# One loop for many ions

**Problem.** You need the 1s projector of hydrogen-like ions from $Z=50$ to $Z=115$, in the Dirac model with a point nucleus. For the s states ($\kappa=-1$), the resolvent $G(E)=(E-H)^{-1}$ has a simple pole at each bound level, with the projector on that level as its residue. So

$$P_{1s}=\frac{1}{2\pi i}\oint G(E)\,dE,$$

provided that the loop encloses the 1s pole and no other. Panel (a) shows such a loop for $Z=100$. Its lower crossing stays at $E=0$; the upper crossing may be set to A, B or C. Choose the fewest settings that cover the series.

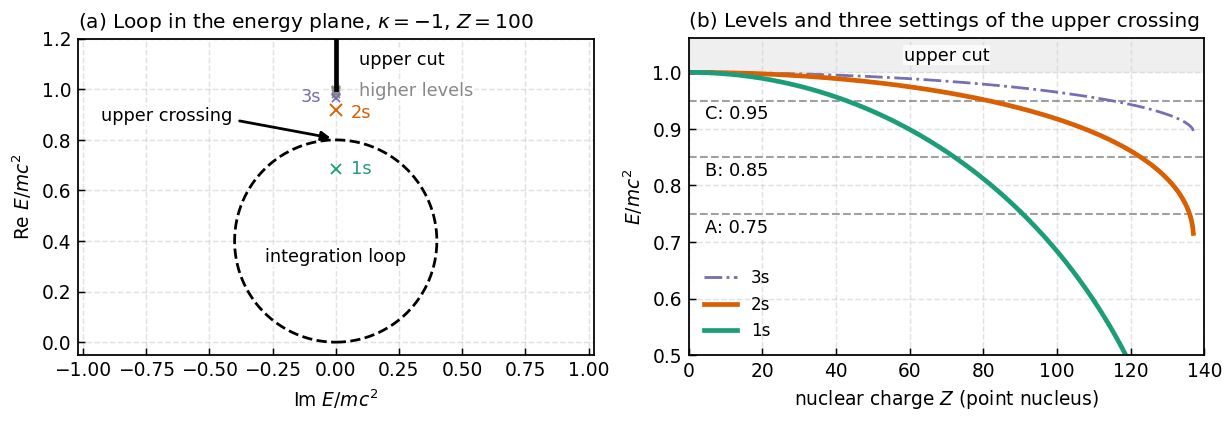

## Can one setting do it?

At every $Z$ in the series, the upper crossing must lie above the 1s level and below the 2s level. Both levels sink as $Z$ grows, so the two ends of the series decide:

$$E_{1s}(Z=50)<E_{\text{cross}}<E_{2s}(Z=115).$$

In panel (b), the left side is about $0.93\,mc^2$ and the right side about $0.88\,mc^2$. No value fits, whether A, B, C or anything between them. The series has to be split.

## Which two settings?

A setting works from the $Z$ where its dashed line meets the teal curve to the $Z$ where it meets the orange one.

- **The light end** needs C, the only line above the teal curve at $Z=50$. It serves until the orange curve drops through it, near $Z=81$.
- **The heavy end** could use A or B, since both lines are still below the orange curve at $Z=115$. The partner must take over before C fails, so follow each line left to the teal curve. Only B gets there in time.

**Choice:** C for $Z=50$–$76$, B for $Z=77$–$115$. The handover lies inside the overlap of the two windows, so neither line runs through a pole. With A in place of B, the ions around $Z=85$ would have no valid loop: C would return the sum of the 1s and 2s projectors, and A would return zero.